\appendix
\section{The free hydrogen ion in the closed-form speciation of buffered hydrofluoric acid}

\subsection{Model and closed form}

A buffered etch is made up to the formal concentrations $a>0$ of HF and $s>0$ of $\mathrm{NH_4F}$, both referred to the volume of the finished mixture. The salt is taken to be fully dissociated, and the fluorine to be shared among three species through the equilibria
\begin{equation}
\mathrm{HF}\rightleftharpoons\mathrm{H^+}+\mathrm{F^-},
\qquad
\mathrm{HF}+\mathrm{F^-}\rightleftharpoons\mathrm{HF_2^-}.
\end{equation}
With $h=[\mathrm{H^+}]$, $u=[\mathrm{HF}]$, $f=[\mathrm{F^-}]$ and $b=[\mathrm{HF_2^-}]$, the law of mass action reads
\begin{equation}
hf=K_1u,\qquad b=K_2uf .
\label{eq:massaction}
\end{equation}
Thus $K_1$ is a dissociation constant with the dimension of a concentration, and $K_2$ is a formation constant with the dimension of an inverse concentration. The solution is treated as ideal and the temperature as fixed, so that both are positive and independent of composition. We define $\mathrm{pH}=-\log_{10}(h/c^\circ)$ and $\mathrm{p}K_1=-\log_{10}(K_1/c^\circ)$ with $c^\circ=1$~mol/L. The ammonium ion is a spectator and the hydroxide ion is left out until Section~\ref{sec:ammonia}.

The assumption to be examined is that of negligible free $\mathrm{H^+}$. Quantities computed with it carry the subscript 0. It leads to the closed form
\begin{equation}
b_0=K_2(a-b_0)(s-b_0),\qquad
\mathrm{pH}_0=\mathrm{p}K_1+\log_{10}\frac{s-b_0}{a-b_0},
\label{eq:closed}
\end{equation}
where $b_0$ is the smaller root of the quadratic. At $a=s$ the argument of the logarithm is unity, and $\mathrm{pH}_0=\mathrm{p}K_1$ for any $K_2$.

\subsection{Where the assumption enters}

The four unknown concentrations require two conditions besides Eq.~\eqref{eq:massaction}. These are the conservation of fluorine and the neutrality of the solution,
\begin{equation}
u+f+2b=a+s,\qquad f+b=s+h .
\label{eq:balances}
\end{equation}
Subtracting the second from the first gives the balance of acidic protons, $u+b=a-h$: the protons supplied as HF are bound in HF, bound in bifluoride, or free. The hydrogen ion therefore appears in two roles. In the law of mass action it fixes the ratio $u/f$, and in the charge balance it is one of the dissolved ions. The assumption keeps the first role and deletes the second.

To follow the deleted term through the algebra, we replace $h$ in the balances by a free parameter $x$,
\begin{equation}
u+b=a-x,\qquad f+b=s+x,\qquad -s<x<a .
\label{eq:shifted}
\end{equation}
The closed form corresponds to $x=0$ and the full model to $x=h$. The second relation of Eq.~\eqref{eq:massaction} becomes
\begin{equation}
b=K_2(a-x-b)(s+x-b).
\label{eq:quadratic}
\end{equation}
The right side minus the left side is a parabola in $b$ that opens upward. It is positive at $b=0$ and negative at both $b=a-x$ and $b=s+x$. One root therefore lies between zero and the smaller of these two concentrations, and the other lies above the larger, where it would make $u$ and $f$ negative. The smaller root is the physical one:
\begin{equation}
b(x)=\frac{1+K_2(a+s)-D(x)}{2K_2}
=\frac{2K_2(a-x)(s+x)}{1+K_2(a+s)+D(x)},
\label{eq:root}
\end{equation}
with
\begin{equation}
D(x)=\sqrt{[1+K_2(a+s)]^2-4K_2^2(a-x)(s+x)} .
\label{eq:D}
\end{equation}
Solving the first form of Eq.~\eqref{eq:root} for $D$ and using the fluorine balance gives a second expression for it,
\begin{equation}
D=1+K_2(a+s-2b)=1+K_2(u+f).
\label{eq:Dalt}
\end{equation}

Equations~\eqref{eq:shifted} and \eqref{eq:root} determine $u(x)$, $f(x)$ and $b(x)$ without reference to $K_1$. The remaining condition, the first relation of Eq.~\eqref{eq:massaction}, assigns to each $x$ the hydrogen ion concentration
\begin{equation}
\Phi(x)=K_1\,\frac{u(x)}{f(x)}
=K_1\,\frac{a-x-b(x)}{s+x-b(x)} .
\label{eq:Phi}
\end{equation}
Setting $x=0$ gives $h_0=\Phi(0)$, which is Eq.~\eqref{eq:closed}. Without the assumption, $h$ has to solve
\begin{equation}
h=\Phi(h).
\label{eq:fixed}
\end{equation}
The full solution is thus the closed form evaluated at the composition $(a-h,\,s+h)$ instead of $(a,\,s)$. The error of the assumption is the response of the closed form to the conversion of an amount $h$ of acid into salt per unit volume.

\subsection{Response to the omitted term}

Let a prime denote differentiation with respect to $x$ at fixed $a$, $s$ and $K_2$. Equation~\eqref{eq:shifted} gives $u'=-1-b'$ and $f'=1-b'$, and differentiation of $b=K_2uf$ gives
\begin{equation}
b'=K_2\left[-(1+b')f+(1-b')u\right].
\end{equation}
On collecting the terms in $b'$, their coefficient is found to be the $D$ of Eq.~\eqref{eq:Dalt}. Since $f-u=s-a+2x$,
\begin{equation}
b'=-\frac{K_2(s-a+2x)}{D},\qquad
u'=-\frac{1+2K_2u}{D},\qquad
f'=\frac{1+2K_2f}{D}.
\label{eq:slopes}
\end{equation}
The sensitivity of the hydrogen ion concentration is measured by the logarithmic slope
\begin{equation}
G(x)=-\frac{\Phi'}{\Phi}=\frac{f'}{f}-\frac{u'}{u}
=\frac{1}{D}\left(\frac1u+\frac1f+4K_2\right)
=\frac{u+f+4b}{ufD}.
\end{equation}
By the fluorine balance the last numerator equals $N=a+s+2b$. The denominator can be written either as $bD/K_2$ or as $uf+b(u+f)=(u+b)(f+b)-b^2$. Hence
\begin{equation}
G(x)=\frac{K_2N}{bD}=\frac{a+s+2b}{(a-x)(s+x)-b^2}.
\label{eq:G}
\end{equation}

The slope $G$ is positive throughout the interval, so $\Phi$ decreases monotonically. As $x$ runs from 0 to $a$, the difference $\Phi(x)-x$ falls from $h_0$ to $-a$. Equation~\eqref{eq:fixed} consequently has one and only one root with $0<h<a$, and this root satisfies $h=\Phi(h)<\Phi(0)=h_0$. In this model the closed form underestimates the pH at every composition. For $s\ge a$, Eq.~\eqref{eq:slopes} makes $b'$ negative at positive $x$, so the closed form also overestimates the bifluoride content.

Integrating $G$ from 0 to $h$ and using Eq.~\eqref{eq:fixed} expresses the shift $\Delta\mathrm{pH}=\mathrm{pH}-\mathrm{pH}_0$, without expansion, as
\begin{equation}
\Delta\mathrm{pH}\,\ln 10=\ln\frac{h_0}{h}=\int_0^{h}G(x)\,dx .
\label{eq:integral}
\end{equation}

\subsection{The first correction and its remainder}

The function $G$ does not contain $K_1$, whereas $h_0$ is proportional to $K_1$. An expansion of Eq.~\eqref{eq:integral} in $h_0$ is therefore a Taylor series in $K_1$ at fixed $a$, $s$ and $K_2$. At lowest order the integrand is replaced by $G_0=G(0)$ and the upper limit by $h_0$. The integral then equals the dimensionless parameter
\begin{equation}
\varepsilon=G_0h_0
=K_1\,\frac{a-b_0}{s-b_0}\;\frac{a+s+2b_0}{as-b_0^2},
\label{eq:eps}
\end{equation}
and $h=h_0(1-\varepsilon)$ to first order in $\varepsilon$. The corrected pH is
\begin{equation}
\mathrm{pH}=\mathrm{p}K_1+\log_{10}\frac{s-b_0}{a-b_0}
+\frac{\varepsilon}{\ln 10}+O(K_1^2).
\label{eq:pH1}
\end{equation}
The corrected bifluoride content follows from $b(h)=b_0+b'(0)\,h_0+O(K_1^2)$ and Eq.~\eqref{eq:slopes}:
\begin{equation}
b=b_0-\frac{K_2(s-a)}{D_0}\,h_0+O(K_1^2).
\label{eq:b1}
\end{equation}
Both corrections are built from quantities that the closed form already supplies, so no further equation has to be solved.

The pH correction can be expressed through the buffer capacity. Adding a concentration $x$ of a strong base, with a spectator cation and without change of volume, turns the balances of the closed form into Eq.~\eqref{eq:shifted}. The buffer capacity of the fluoride species, defined as the added base per unit rise of pH, is therefore $\beta=\ln 10/G_0$, and the first correction is $\Delta\mathrm{pH}=h_0/\beta$. The protons that leave the fluoride species to become free ions shift the ratio $f/u$ as much as their removal by a base would.

The next order measures what Eq.~\eqref{eq:pH1} leaves out. The integral in Eq.~\eqref{eq:integral} is $G_0h+\tfrac12G'(0)h^2+O(h^3)$. Inserting $h=h_0(1-\varepsilon)$ in the first term and $h=h_0$ in the second gives
\begin{equation}
\Delta\mathrm{pH}\,\ln 10=\varepsilon-(1-\kappa)\,\varepsilon^2+O(K_1^3),
\qquad \kappa=\frac{G'(0)}{2G_0^2}.
\label{eq:second}
\end{equation}
To find $\kappa$, we differentiate the logarithm of the first form in Eq.~\eqref{eq:G}, using $N'=2b'$ and $D'=-2K_2b'$:
\begin{equation}
\frac{G'}{G}=b'\left(\frac2N-\frac1b+\frac{2K_2}{D}\right)
=-b'\left(\frac{a+s}{Nb}-\frac{2K_2}{D}\right).
\end{equation}
Division by $2G$ and substitution of $b'$ at $x=0$ yield
\begin{equation}
\kappa=\frac{s-a}{2N_0}\left(\frac{a+s}{N_0}-\frac{2K_2b_0}{D_0}\right).
\label{eq:kappa}
\end{equation}
The second-order term is the fraction $(1-\kappa)\varepsilon$ of the first correction and is subtracted from it.

\subsection{Buffers with an excess of salt}

For $s>a$ the whole shift can be bounded without knowledge of $K_2$. On the range of integration $0<b<a-x$. The numerator of the second form in Eq.~\eqref{eq:G} is then less than $s+3a$, and its denominator exceeds $(a-x)(s-a)$, so that
\begin{equation}
G(x)<\frac{s+3a}{s-a}\,\frac{1}{a-x}.
\end{equation}
Moreover $(a-b_0)/(s-b_0)<a/s$, which gives $h<h_0<K_1a/s$. Provided that $K_1<s$, the upper limit in Eq.~\eqref{eq:integral} can be raised to $K_1a/s$, with the result
\begin{equation}
0<\Delta\mathrm{pH}<-\frac{s+3a}{s-a}\,
\log_{10}\left(1-\frac{K_1}{s}\right).
\label{eq:bound}
\end{equation}
This inequality holds to all orders in $\varepsilon$ and for every $K_2$.

The bound remains finite as the acid concentration goes to zero at fixed $s$. In that limit Eq.~\eqref{eq:closed} gives $u_0\simeq a/(1+K_2s)$ and $f_0\simeq s$, while Eq.~\eqref{eq:G} gives $G_0\simeq1/a$. The factors of $a$ cancel in the product $G_0h_0$:
\begin{equation}
\lim_{a\to0}\varepsilon=\frac{K_1}{s\,(1+K_2s)} .
\label{eq:limit}
\end{equation}
Lowering $a$ reduces the buffer capacity and the free hydrogen ion concentration in the same proportion. With a large excess of salt, the error of the assumption is thus set by the salt concentration, and the binding of HF in bifluoride reduces it by the factor $1+K_2s$.

\subsection{The equimolar buffer}

At $a=s$ the closed form has $u_0=f_0$ and $h_0=K_1$. The balance $u_0+K_2u_0^2=a$ gives $u_0=2a/(1+\sqrt{1+4K_2a})$, and Eq.~\eqref{eq:G} reduces to $G_0=2/(a-b_0)=2/u_0$. Equation~\eqref{eq:pH1} becomes
\begin{equation}
\mathrm{pH}=\mathrm{p}K_1+\frac{K_1}{a\ln 10}
\left(1+\sqrt{1+4K_2a}\right)+O(K_1^2),
\label{eq:equimolar}
\end{equation}
while the first correction to $b$ vanishes by Eq.~\eqref{eq:b1}. The independence of the equimolar pH from $K_2$ is therefore a consequence of the assumption and is lost at first order. Here bifluoride formation increases the error, because it depletes both members of the buffering pair. Since $\varepsilon$ grows without limit with $K_2$ while $h_0/a=K_1/a$ stays fixed, the conditions $h_0\ll a$ and $h_0\ll s$ do not by themselves make the correction small. The condition required by Eq.~\eqref{eq:pH1} is $\varepsilon\ll1$.

A composition at which the pH is independent of $K_2$ still exists in the full model. By Eq.~\eqref{eq:massaction}, $h=K_1$ requires $u=f$, and the balances give $u-f=a-s-2h$. Conversely, if $a-s=2K_1$, then $x=K_1$ makes $u=f$ and is the unique root of Eq.~\eqref{eq:fixed}. Hence, for any $K_2$,
\begin{equation}
\mathrm{pH}=\mathrm{p}K_1
\quad\Longleftrightarrow\quad a=s+2K_1 .
\label{eq:point}
\end{equation}
Dropping the assumption moves this point from the equimolar composition to an acid excess of $2K_1$.

\subsection{Size of the correction in a dilute buffer}

Consider $a=0.05$~mol/L and $s=0.5$~mol/L. The constants are assigned the assumed values $K_1=0.0007$~mol/L and $K_2=4$~L/mol, and all numbers below are results for this model solution. Equations~\eqref{eq:root} and \eqref{eq:D} give $D_0=2.939$ and $b_0=0.03258$~mol/L, so that bifluoride holds $65.2$\% of the acidic protons. The other concentrations are $u_0=0.01742$~mol/L, $f_0=0.4674$~mol/L and $h_0=2.61 \times 10^{-5}$~mol/L, and $\mathrm{pH}_0=4.5835$.

The logarithmic slope is $G_0=25.7$~L/mol, which corresponds to a buffer capacity of $0.0896$~mol/L per pH unit. The expansion parameter and the first corrections are
\begin{equation}
\begin{aligned}
\varepsilon&=6.71 \times 10^{-4},\\
\Delta\mathrm{pH}&=2.91 \times 10^{-4},\\
b-b_0&=-1.60 \times 10^{-5}\ \mathrm{mol/L}.
\end{aligned}
\label{eq:numbers}
\end{equation}
The pH rises to $4.5838$, and the bifluoride content falls by $0.0490$\%. According to Eq.~\eqref{eq:slopes}, the loss of bifluoride accounts for the fraction $K_2(s-a)/D_0=0.612$ of the free protons, and the loss of molecular HF for the remaining $0.388$. With $\kappa=0.295$, the second-order term of Eq.~\eqref{eq:second} lowers the pH correction by $0.047$\% of its value. The bound~\eqref{eq:bound} is $8.79 \times 10^{-4}$, so at this composition and this $K_1$ the shift stays below one thousandth of a pH unit whatever value is given to $K_2$.

The full model can also be solved without the auxiliary variable $x$. With $r=h/K_1$, mass action gives $u=rf$ and $b=K_2rf^2$. The fluorine balance is then a quadratic for $f$, and the charge balance is a single equation for $h$:
\begin{equation}
f=\frac{2(a+s)}{1+r+\sqrt{(1+r)^2+8K_2r(a+s)}},\qquad
f+K_2rf^2=s+h .
\label{eq:direct}
\end{equation}
Table~\ref{tab:shift} compares its numerical root with the first correction for the buffer above, for the same buffer diluted by factors of $10$ and $100$, and for an equimolar mixture of the same acid content. The shift grows with each dilution. The first correction exceeds the full shift in all four cases, by $0.047$\% in the undiluted buffer and by $8.7$\% in the most dilute one.

How far can the buffer be diluted before the first correction fails? The figure shows the full shift, the first correction and the bound~\eqref{eq:bound} as $a=0.05$~mol/L and $s=0.5$~mol/L are divided by a common dilution factor, with $K_1=0.0007$~mol/L and $K_2=4$~L/mol held fixed. The first correction follows the full shift closely while $\varepsilon\ll1$ and overestimates it increasingly as $\varepsilon$ approaches unity, whereas the bound stays above the full shift over the whole range.

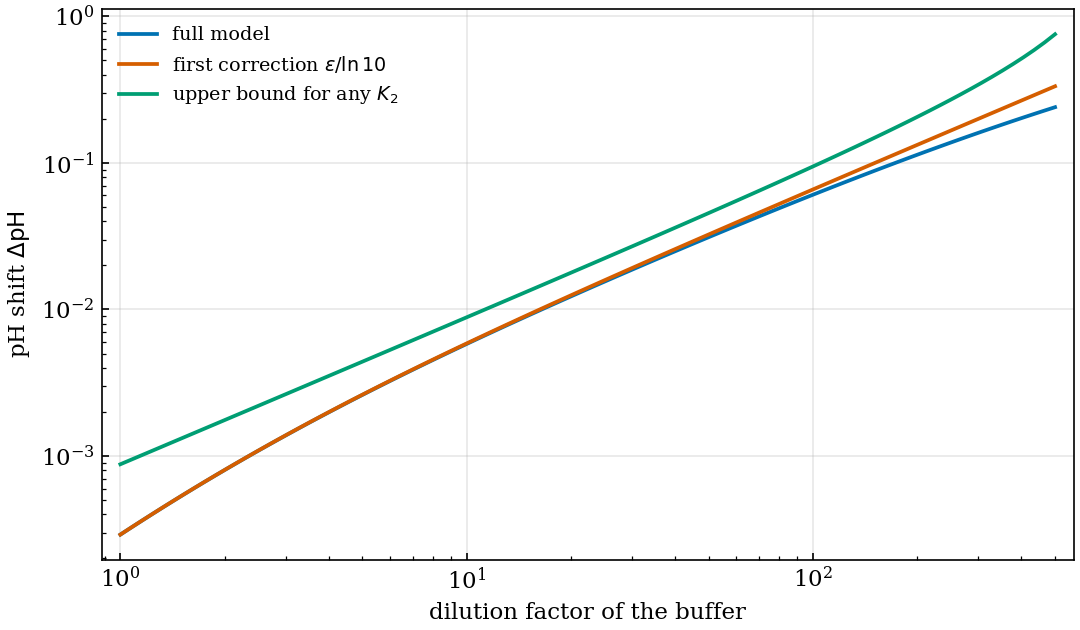

\begin{table}[ht]
\centering
\caption{Closed-form pH, expansion parameter and pH shift of the model solution. Concentrations are in mol/L. The last two columns follow from Eqs.~\eqref{eq:pH1} and \eqref{eq:direct}, respectively.}
\label{tab:shift}
\begin{tabular}{cccccc}
\hline
$a$ & $s$ & $\mathrm{pH}_0$ & $\varepsilon$ & $\Delta\mathrm{pH}$, first order & $\Delta\mathrm{pH}$, full\\
\hline
$0.05$ & $0.5$ & $4.583$ & $6.71 \times 10^{-4}$ & $2.912 \times 10^{-4}$ & $2.911 \times 10^{-4}$\\
$0.005$ & $0.05$ & $4.226$ & $0.0135$ & $0.005868$ & $0.005820$\\
$5 \times 10^{-4}$ & $0.005$ & $4.163$ & $0.152$ & $0.06594$ & $0.06069$\\
$0.05$ & $0.05$ & $3.155$ & $0.0328$ & $0.01424$ & $0.01379$\\
\hline
\end{tabular}
\end{table}

\subsection{The omitted term in the presence of ammonia and hydroxide}
\label{sec:ammonia}

If the ammonium ion and water are allowed to dissociate, their products enter the charge balance at the same place as the free hydrogen ion. Let $K_{\mathrm N}=h[\mathrm{NH_3}]/[\mathrm{NH_4^+}]$ and $K_{\mathrm w}=h[\mathrm{OH^-}]$, and let all ammonia remain in solution. Writing $n=[\mathrm{NH_3}]$ and $w=[\mathrm{OH^-}]$, neutrality requires $f+b+w=(s-n)+h$. Equation~\eqref{eq:shifted} then holds with $x$ equal to the proton excess
\begin{equation}
\eta(h)=h-n-w=h-\frac{sK_{\mathrm N}}{K_{\mathrm N}+h}-\frac{K_{\mathrm w}}{h}.
\label{eq:eta}
\end{equation}
The closed form now rests on setting $\eta$ to zero in the balances. The functions $\Phi$ and $G$ are unchanged, and the upper limit in Eq.~\eqref{eq:integral} becomes $\eta(h)$. With $\eta_0=\eta(h_0)$, the first corrections are
\begin{equation}
\Delta\mathrm{pH}=\frac{G_0\eta_0}{\ln 10},\qquad
b-b_0=-\frac{K_2(s-a)}{D_0}\,\eta_0 .
\label{eq:general}
\end{equation}
Because $0<h\,d\eta/dh<h+n+w$, the replacement of $\eta(h)$ by $\eta_0$ causes a relative error that is, at leading order, less than $G_0(h_0+n_0+w_0)$.

For the assumed values $K_{\mathrm N}=6 \times 10^{-10}$~mol/L and $K_{\mathrm w}=1 \times 10^{-14}$~$(\mathrm{mol/L})^2$, the undiluted buffer has $n_0=1.15 \times 10^{-5}$~mol/L, $w_0=3.83 \times 10^{-10}$~mol/L and $G_0(h_0+n_0+w_0)=9.7 \times 10^{-4}$. The two bases cancel $44$\% of the free hydrogen ion term and leave $\eta_0=1.46 \times 10^{-5}$~mol/L. Equation~\eqref{eq:general} gives $\Delta\mathrm{pH}=1.629 \times 10^{-4}$ and $b-b_0=-8.94 \times 10^{-6}$~mol/L. The numerical root of Eq.~\eqref{eq:direct}, with $s+\eta(h)$ on the right of the charge balance, gives $\Delta\mathrm{pH}=1.627 \times 10^{-4}$.

The correction can now have either sign. The function $\eta$ increases monotonically and has a single zero, at $h_*=1.73 \times 10^{-5}$~mol/L for the present $s$. When $h_0=h_*$, the closed form satisfies the charge balance with all terms retained. With $r_*=h_*/K_1$, the relations $f+K_2r_*f^2=s$ and $a-s=u-f=(r_*-1)f$ place this point at the acid concentration
\begin{equation}
a_*=s-\frac{2s\,(1-r_*)}{1+\sqrt{1+4K_2r_*s}}=0.0344\ \mathrm{mol/L}.
\end{equation}
At fixed $s$, Eq.~\eqref{eq:closed} gives $\partial b_0/\partial a=K_2f_0/D_0$, which lies between 0 and 1, so $u_0$ rises with $a$, $f_0$ falls, and $h_0$ rises. The pH correction is therefore negative for $a<a_*$ and positive for $a>a_*$. The model buffer with $a=0.05$~mol/L lies on the positive side. With or without the two bases, its closed-form pH is too low by less than one thousandth of a unit, and its closed-form bifluoride content is too high by less than one part in a thousand.